# Notes: what the water coefficient says about residue removal

I blend solvent A, solvent B and water, with fractions $x_1$, $x_2$, $x_3$ that satisfy $x_1+x_2+x_3=1$. The response $y$ is the fraction of residue removed from a wafer. I take its expected value to follow the quadratic Scheffé model

$$
y=b_1x_1+b_2x_2+b_3x_3+b_{12}x_1x_2+b_{13}x_1x_3+b_{23}x_2x_3 .
$$

The lattice has the three pure blends and the three 50:50 blends, with $r$ = 4 runs at each. All runs are independent and share one standard deviation, assumed to be $\sigma$ = 0.02. The mean readings, made up for this model system, are:

| Blend | Symbol | Mean fraction removed |
|---|---|---|
| A | $y_1$ | 0.60 |
| B | $y_2$ | 0.50 |
| Water | $y_3$ | 0.20 |
| A + B | $y_{12}$ | 0.70 |
| A + water | $y_{13}$ | 0.58 |
| B + water | $y_{23}$ | 0.45 |

The question: starting from the 50:50 blend of A and B, I replace a fraction $\delta$ = 0.1 of the blend by water and keep A and B equal. How does the removal change?

## Wrong attempt

**This attempt reaches a wrong answer.**

Solving the lattice gives $b_3$ = 0.200, $b_{13}$ = 0.720 and $b_{23}$ = 0.400. The standard error of $b_3$ is $\sigma/\sqrt r$ = 0.0100, so $b_3$ lies 20 standard errors above zero. I read $b_3$ as the effect of water, and $b_{13}$ and $b_{23}$ as its interactions with the solvents. In the new blend $x_1=x_2=(1-\delta)/2$ and $x_3=\delta$, so I write

$$
\Delta y_{\text{wrong}}=\delta\,b_3+\frac{\delta(1-\delta)}{2}\,(b_{13}+b_{23}).
$$

This comes to 0.0704. I conclude that the water improves removal. **Wrong.**

## The symptom

I repeat the calculation for the fraction of residue left, $u=1-y$. Since $1=x_1+x_2+x_3$, the coefficients of $u$ are $1-b_i$ and $-b_{ij}$. The same reading now gives

$$
\Delta u_{\text{wrong}}=\delta(1-b_3)-\frac{\delta(1-\delta)}{2}\,(b_{13}+b_{23}),
$$

which comes to 0.0296. Residue removed and residue left both rise. Their changes add up to $\delta$, but $y+u=1$ requires them to add up to zero.

## The faulty line

The fault is the line for $\Delta y_{\text{wrong}}$. It treats $b_3$ as the effect of a factor that can be raised while the contributions of A and B stay as they were. Water enters by displacing A and B, so the terms in $b_1$, $b_2$ and $b_{12}$ change too. The coefficient $b_3$ is the response of pure water. Its distance from zero shows that pure water removes some residue; it does not show that adding water to a blend helps.

## Mended derivation

**Coefficients.** At a pure blend $x_i=1$ and every product vanishes, so

$$
b_i=y_i .
$$

At a 50:50 blend $x_i=x_j=\tfrac12$, so

$$
y_{ij}=\frac{b_i+b_j}{2}+\frac{b_{ij}}{4}
\quad\Longrightarrow\quad
b_{ij}=4y_{ij}-2y_i-2y_j .
$$

Six means fix six coefficients. Here $b_{12}$ = 0.600, with $b_{13}$ and $b_{23}$ as above. The attempt had the right coefficients and misread them.

**Variances.** Each mean has variance $\sigma^2/r$, and the means are independent. Hence

$$
\operatorname{Var}(b_i)=\frac{\sigma^2}{r},\qquad
\operatorname{Var}(b_{ij})=(4^2+2^2+2^2)\frac{\sigma^2}{r}=\frac{24\sigma^2}{r}.
$$

The standard error of each $b_{ij}$ is 0.0490.

**Change on adding water.** I subtract the model at $(\tfrac12,\tfrac12,0)$ from the model at $\left(\tfrac{1-\delta}{2},\tfrac{1-\delta}{2},\delta\right)$:

$$
\Delta y=\delta\left(b_3-\frac{b_1+b_2}{2}\right)
+\frac{\delta(1-\delta)}{2}(b_{13}+b_{23})
-\frac{\delta(2-\delta)}{4}\,b_{12}.
$$

The first term compares pure water with the average of the pure solvents. For $u$ each term changes sign, so the two changes now cancel.

**Its variance.** The coefficients share means and are correlated, so I first write the change in terms of the means:

$$
\begin{aligned}
\Delta y={}&-\frac{\delta(1-\delta)}{2}(y_1+y_2)-\delta(1-2\delta)y_3\\
&-\delta(2-\delta)y_{12}+2\delta(1-\delta)(y_{13}+y_{23}).
\end{aligned}
$$

Summing the squared weights gives

$$
\operatorname{Var}(\Delta y)=\frac{\sigma^2\delta^2}{r}
\left[\frac{17}{2}(1-\delta)^2+(1-2\delta)^2+(2-\delta)^2\right].
$$

## Size of the error

The mended change is −0.0131, with standard error 0.00334. It is negative by more than three standard errors: in this model system the added water lowers removal.

The wrong reading overstates the change by

$$
\Delta y_{\text{wrong}}-\Delta y=\frac{\delta(b_1+b_2)}{2}+\frac{\delta(2-\delta)}{4}\,b_{12},
$$

which is 0.0835, or 8.35 percentage points of removal. This is the contribution lost with the displaced solvents, and leaving it out reverses the sign of the answer.

Subtracting $\Delta y$ from $\Delta y_{\text{wrong}}$ gives the gap between the two curves, drawn here against $\delta$ with the six mean readings held fixed. The gap widens as more of the solvents is displaced. For every $\delta>0$ the wrong reading shows a gain, while the mended change is a loss that keeps growing up to pure water.

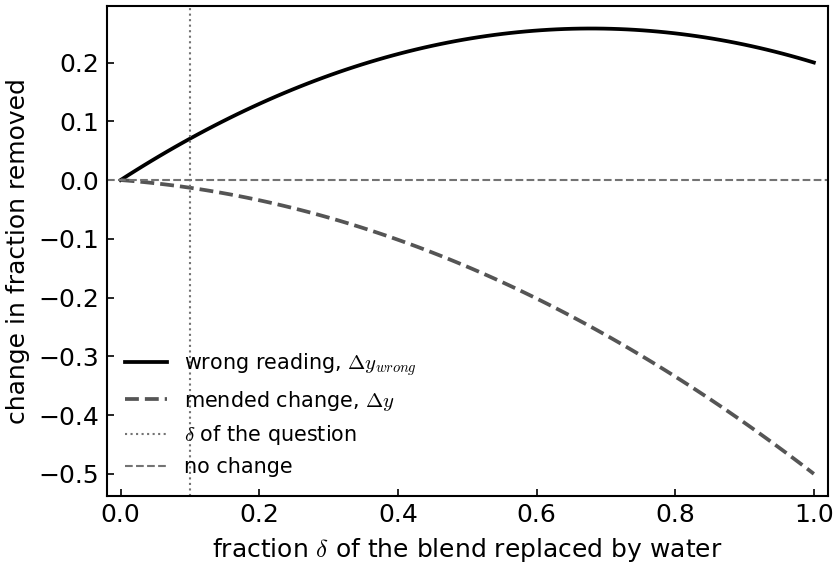

